# Does a Nosé–Hoover thermostat make the bond of a drifting CO molecule canonical?

## Question

I model a free CO molecule on a line as two classical point masses, $m_1$ = 12 amu and $m_2$ = 16 amu, with positions $r_1,r_2$ and momenta $p_1,p_2$. The bond is a harmonic spring of rest length $\ell$ with an assumed force constant $\kappa$ = 1900 N/m. With $x=r_2-r_1-\ell$, the forces are $F_1=\kappa x$ and $F_2=-\kappa x$. There is no external force. A single Nosé–Hoover thermostat at $T$ = 300 K acts on both atoms:

$$
\dot r_i=\frac{p_i}{m_i},\qquad
\dot p_i=F_i-\dot\eta\,p_i,\qquad
\dot\eta=\frac{p_\eta}{Q},\qquad
\dot p_\eta=\sum_i\frac{p_i^2}{m_i}-g k_BT. \tag{1}
$$

Here $\eta$ is the dimensionless thermostat coordinate, $p_\eta$ its momentum and $Q>0$ its mass parameter. I take $g=2$ because there are two momenta. I start from $x=0$ and $\eta=p_\eta=0$, with kinetic energy $\tfrac12k_BT$ in the centre-of-mass motion and $\tfrac12k_BT$ in the vibration.

The forces cancel, so I expect the drift to keep its share of the energy and the bond to be canonical at $T$. Is that right? If not, how large is the error?

## Answer

No. Equations (1) conserve the total momentum multiplied by $e^\eta$, and for your initial state this keeps the bond energy from ever exceeding $k_BT\ln2$. I will first follow your expectation to its wrong result, then locate the fault and mend it.

### Conventions

Let $M=m_1+m_2$ and $\mu=m_1m_2/M$. The total and relative momenta are

$$
P=p_1+p_2,\qquad p=\mu\left(\frac{p_2}{m_2}-\frac{p_1}{m_1}\right),
$$

and the energy of the molecule separates as

$$
H=\frac{P^2}{2M}+H_b,\qquad H_b=\frac{p^2}{2\mu}+\frac{\kappa x^2}{2}.
$$

Your initial momenta satisfy $P_0^2=Mk_BT$ and $p_0^2=\mu k_BT$, and I orient the line so that $P_0>0$. The centre-of-mass position enters no other equation of motion and is dropped.

For a flow $\dot z=v(z)$, a weight $\sigma(z)$ is invariant if it obeys the stationary continuity equation $\nabla\cdot(\sigma v)=0$. By the **ensemble** I mean this weight times one delta function for each conserved quantity, normalised to one. Ensemble averages equal time averages if the motion is ergodic on the surface that the delta functions select. Ergodicity is a separate premise, not proved here, so I will distinguish ensemble results from bounds that hold on every trajectory.

### The wrong attempt

**This derivation and its answer are wrong.**

**Step 1.** The forces cancel, so $\dot P=F_1+F_2=0$ and $P=P_0$ at all times.

**Step 2.** The drift then contributes the constant $P_0^2/M=k_BT$ to the thermostat equation, and what remains is

$$
\dot x=\frac p\mu,\qquad \dot p=-\kappa x-\dot\eta\,p,\qquad \dot p_\eta=\frac{p^2}{\mu}-k_BT.
$$

**Step 3.** Together with $\dot\eta=p_\eta/Q$, these equations conserve

$$
\tilde E=H_b+\frac{p_\eta^2}{2Q}+k_BT\,\eta .
$$

The flow in $(x,p,\eta,p_\eta)$ has divergence $-\dot\eta$, so the invariant weight is $e^\eta$.

**Step 4.** Integrating out $\eta$ gives

$$
\int d\eta\;e^{\eta}\,\delta\!\left(H_b+\frac{p_\eta^2}{2Q}+k_BT\eta-\tilde E\right)\propto
\exp\!\left[-\frac{H_b+p_\eta^2/2Q}{k_BT}\right].
$$

For a harmonic bond, the phase-plane area between $H_b$ and $H_b+dH_b$ is a constant times $dH_b$. The bond energy is therefore exponentially distributed, and the **wrong answer** is

$$
P=P_0,\qquad \langle H_b\rangle=k_BT,\qquad \text{Prob}(H_b>\varepsilon)=e^{-\varepsilon/k_BT}.
$$

### The symptom: one conserved energy too many

Take the energy balance directly from (1), with no assumption about $P$:

$$
\frac{dH}{dt}=-\dot\eta\sum_i\frac{p_i^2}{m_i},\qquad
\frac{d}{dt}\frac{p_\eta^2}{2Q}=\dot\eta\left(\sum_i\frac{p_i^2}{m_i}-gk_BT\right).
$$

Adding the two shows that

$$
E=H+\frac{p_\eta^2}{2Q}+gk_BT\,\eta \tag{2}
$$

is conserved. With $g=2$, the coefficient of $\eta$ is $2k_BT$, whereas in $\tilde E$ it is $k_BT$. The difference of the two energies is

$$
E-\tilde E=\frac{P^2}{2M}+k_BT\,\eta .
$$

If $E$, $\tilde E$ and $P$ were all constant, $\eta$ would be constant too, and the thermostat would do nothing. Then $p_\eta$ would vanish at all times, and Step 2 would require $p^2/\mu=k_BT$ at all times. A constant nonzero $p$ makes $x$ grow linearly, while $\dot p=-\kappa x=0$ requires $x=0$. The attempt thus contradicts the equations it started from.

### The faulty line

The fault is in Step 1. Summing the momentum equations in (1) gives

$$
\dot P=(F_1+F_2)-\dot\eta\,(p_1+p_2)=-\dot\eta\,P .
$$

The forces cancel, but the friction terms add. The thermostat rescales each atom's momentum in the laboratory frame, so it rescales their sum as well. Since $d(Pe^\eta)/dt=e^\eta(\dot P+\dot\eta P)=0$, the conservation law is

$$
Pe^{\eta}=C. \tag{3}
$$

For your start, $C=P_0$. Steps 2 to 4 follow correctly from Step 1 and inherit its error.

### The mended derivation

Take $N$ particles in $d$ dimensions, governed by (1) with $g>0$. Let the potential depend on relative positions alone and bind the particles together, so that the net force is zero. In Jacobi coordinates there are

$$
f=d(N-1)
$$

internal coordinates and as many internal momenta, and $H=P^2/2M+H_{\rm int}$, where $M$ is the total mass. For your molecule, $f=1$ and $H_{\rm int}=H_b$. I assume that there is no conservation law besides (2) and (3), such as one arising from rotational symmetry when $d>1$.

**Nonzero total momentum.** Equation (3) holds for each Cartesian component. The direction of the total momentum is therefore fixed, and its magnitude $P>0$ is the one variable left, with $C>0$.

Each internal momentum is a linear combination of the $p_i$, so it feels the same friction $-\dot\eta$ times itself. Counting $P$, there are $f+1$ damped momenta, and the divergence of the flow is $-(f+1)\dot\eta$. The weight $\sigma=e^{(f+1)\eta}$ is invariant, because

$$
\nabla\cdot(\sigma v)=\dot\sigma+\sigma\,\nabla\cdot v=(f+1)\dot\eta\,\sigma-(f+1)\dot\eta\,\sigma=0 .
$$

The ensemble density of the internal variables and $P$ is then

$$
\rho\propto\int dp_\eta\,d\eta\;e^{(f+1)\eta}\,
\delta\!\left(H+\frac{p_\eta^2}{2Q}+gk_BT\eta-E\right)\delta\!\left(Pe^\eta-C\right).
$$

The second delta function fixes $\eta=\ln(C/P)$. The derivative of its argument with respect to $\eta$ is $C$ at that point, so the $\eta$ integral leaves

$$
\rho\propto\frac1C\left(\frac CP\right)^{f+1}\int dp_\eta\;\delta\!\left(\frac{p_\eta^2}{2Q}-A\right),
\qquad A=E-H-gk_BT\ln\frac CP .
$$

For $A>0$, the two roots $p_\eta=\pm\sqrt{2QA}$ together contribute $\sqrt{2Q/A}$. For $A<0$ there is no root. Hence

$$
\boxed{\;\rho\propto P^{-[d(N-1)+1]}\left[E-H-gk_BT\ln\frac CP\right]^{-1/2}\;} \tag{4}
$$

where the bracket is positive, and $\rho=0$ where it is negative. This is a density with respect to $dP$ and the internal coordinates and momenta.

In Step 4 the Boltzmann factor arose because the energy constraint made $\eta$ a linear function of the energy, which then appeared in the exponent of the weight. Here the momentum constraint has already fixed $\eta$, and the weight becomes a power of $P$.

**A ceiling on every trajectory.** Inserting (3) into (2) gives

$$
H_{\rm int}=E-U(P)-\frac{p_\eta^2}{2Q},\qquad
U(P)=\frac{P^2}{2M}+gk_BT\ln\frac CP .
$$

The function $U$ is convex, and $U'=P/M-gk_BT/P$ vanishes at $P^2=gMk_BT$. Using this minimum and $p_\eta^2\ge0$,

$$
H_{\rm int}\le H_{\max}=E-\frac{gk_BT}{2}\left[1+\ln\frac{C^2}{gMk_BT}\right]. \tag{5}
$$

A canonical distribution has nonzero weight above any finite energy. For $C>0$, therefore, no choice of $g>0$ or $Q$ makes the internal motion canonical. This conclusion uses the two conservation laws and needs no ergodicity.

**Zero total momentum.** If $P=0$ initially, it stays zero, and (3) places no restriction on $\eta$. Now $f$ momenta are damped, the weight is $e^{f\eta}$, and the energy constraint fixes $\eta$:

$$
\rho\propto\int dp_\eta\,d\eta\;e^{f\eta}\,
\delta\!\left(H_{\rm int}+\frac{p_\eta^2}{2Q}+gk_BT\eta-E\right)
\propto\exp\!\left(-\frac{f\,H_{\rm int}}{g\,k_BT}\right). \tag{6}
$$

This ensemble is canonical at the temperature $gT/f$, which equals $T$ for $g=d(N-1)$.

### The size of the error for your molecule

All numbers below belong to the classical harmonic model. Your start has $E=k_BT$, $C^2=Mk_BT$ and $g=2$, so (5) becomes

$$
H_{\max}=k_BT-k_BT\left(1+\ln\tfrac12\right)=k_BT\ln2 .
$$

The ceiling is 17.9 meV, below the *mean* of 25.9 meV that the attempt predicts. On every trajectory from this start, whatever $Q$ is, the mean bond energy falls short of that prediction by at least the fraction $1-\ln2$, or 30.7 %. The canonical distribution puts the weight $e^{-\ln2}=\tfrac12$ above the ceiling, so half of it lies in states that your run cannot reach. With the assumed force constant, $|x|$ cannot exceed $\sqrt{2H_{\max}/\kappa}$ = 1.74 pm.

For the drift, put $u=P/P_0$. The bracket in (4) is then $k_BT\,a(u)-H_b$, with

$$
a(u)=1-\frac{u^2}{2}+2\ln u .
$$

The condition $a\ge0$ confines $u$ between the two roots of $a$, which are $u_-$ = 0.681 and $u_+$ = 2.31.

To obtain ensemble averages, integrate (4) over the bond energy $y=H_b/k_BT$ at fixed $u$, using

$$
\int_0^a\frac{dy}{\sqrt{a-y}}=2a^{1/2},\qquad
\int_0^a\frac{y\,dy}{\sqrt{a-y}}=\frac43a^{3/2}.
$$

The density of $u$ is thus proportional to $u^{-2}a^{1/2}$, and

$$
\frac{\langle H_b\rangle}{k_BT}=\frac23\,
\frac{\int_{u_-}^{u_+}u^{-2}a^{3/2}\,du}{\int_{u_-}^{u_+}u^{-2}a^{1/2}\,du},
\qquad
\langle u^2\rangle=\frac{\int_{u_-}^{u_+}a^{1/2}\,du}{\int_{u_-}^{u_+}u^{-2}a^{1/2}\,du}.
$$

Numerical integration gives 0.328 for the first ratio and 1.67 for the second. The density depends on $x$ and $p$ through $H_b$, so the two quadratic terms share the energy equally: $\langle p^2/\mu\rangle=\langle\kappa x^2\rangle=\langle H_b\rangle$. Define the bond and drift temperatures by $k_BT_b=\langle p^2/\mu\rangle$ and $k_BT_d=\langle P^2/M\rangle$.

| Quantity | Wrong attempt | Mended ensemble (4) |
|---|---|---|
| Drift speed $P/M$ | fixed at 298 m/s | from 203 to 691 m/s |
| Mean bond energy | 25.9 meV | 8.48 meV |
| Probability that $H_b>k_BT\ln2$ | 1/2 | 0 |
| Root-mean-square $x$ | 1.48 pm | 0.846 pm |
| Bond temperature $T_b$ | 300 K | 98.4 K |
| Drift temperature $T_d$ | 300 K | 502 K |

In the ensemble, the mean bond energy is 67.2 % below the attempt's value. The averages in the last column are time averages under the ergodic premise; the limits on the speed and the zero probability hold without it.

How often does the bond hold more than a given energy $\varepsilon$? The plot shows $\text{Prob}(H_b>\varepsilon)$ for your start at $T$ = 300 K with $g=2$, both from the attempt's canonical law $e^{-\varepsilon/k_BT}$ and from the ensemble (4), integrated over the drift and over all bond energies above $\varepsilon$. The mended curve falls faster and reaches zero at the ceiling of 17.9 meV, where the canonical curve still stands at $\tfrac12$.

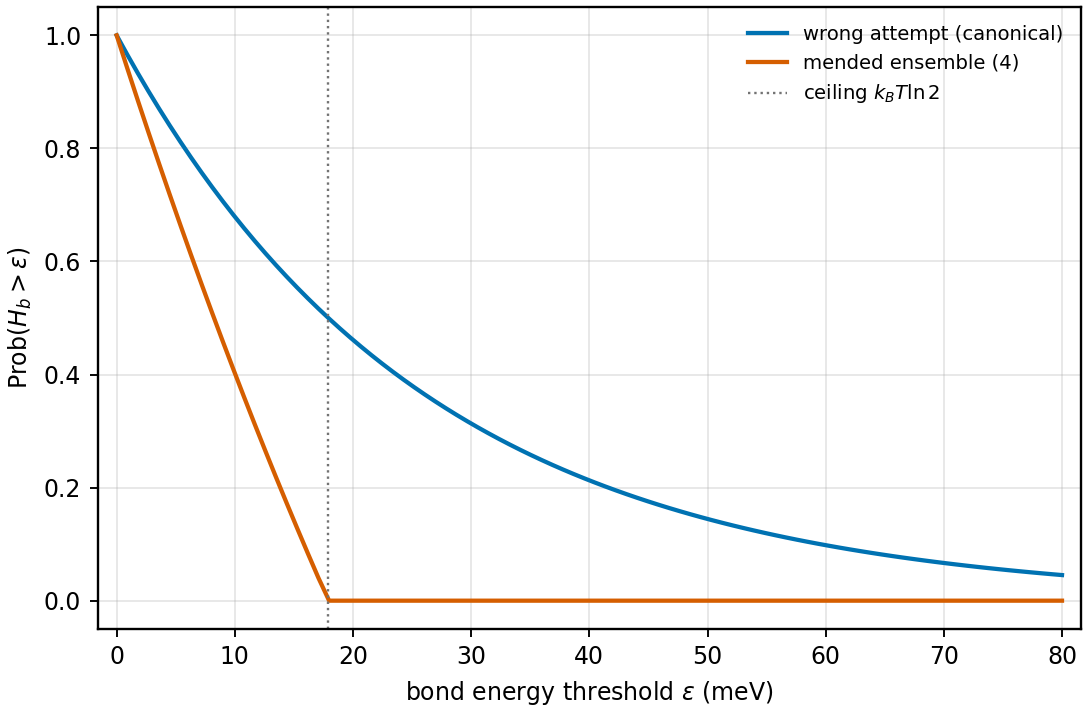

The two temperatures obey a sum rule. Since $a$ vanishes at both limits, integrating

$$
\frac{d}{du}\frac{a^{3/2}}{u}=\frac{a^{1/2}}{u^2}\left[\frac32\,(2-u^2)-a\right]
$$

from $u_-$ to $u_+$ gives $\tfrac23\langle a\rangle+\langle u^2\rangle=2$, that is, $T_b+T_d=2T$. The temperature computed from the total kinetic energy is therefore 300 K in both columns, and checking it would not reveal the error.

With $P=0$, the ensemble (6) for the bond has the temperature 600 K for $g=2$ and 300 K for $g=d(N-1)=1$. These temperatures follow from the invariant weight and the energy constraint alone; they do not imply that a run with $P=0$ samples a canonical distribution.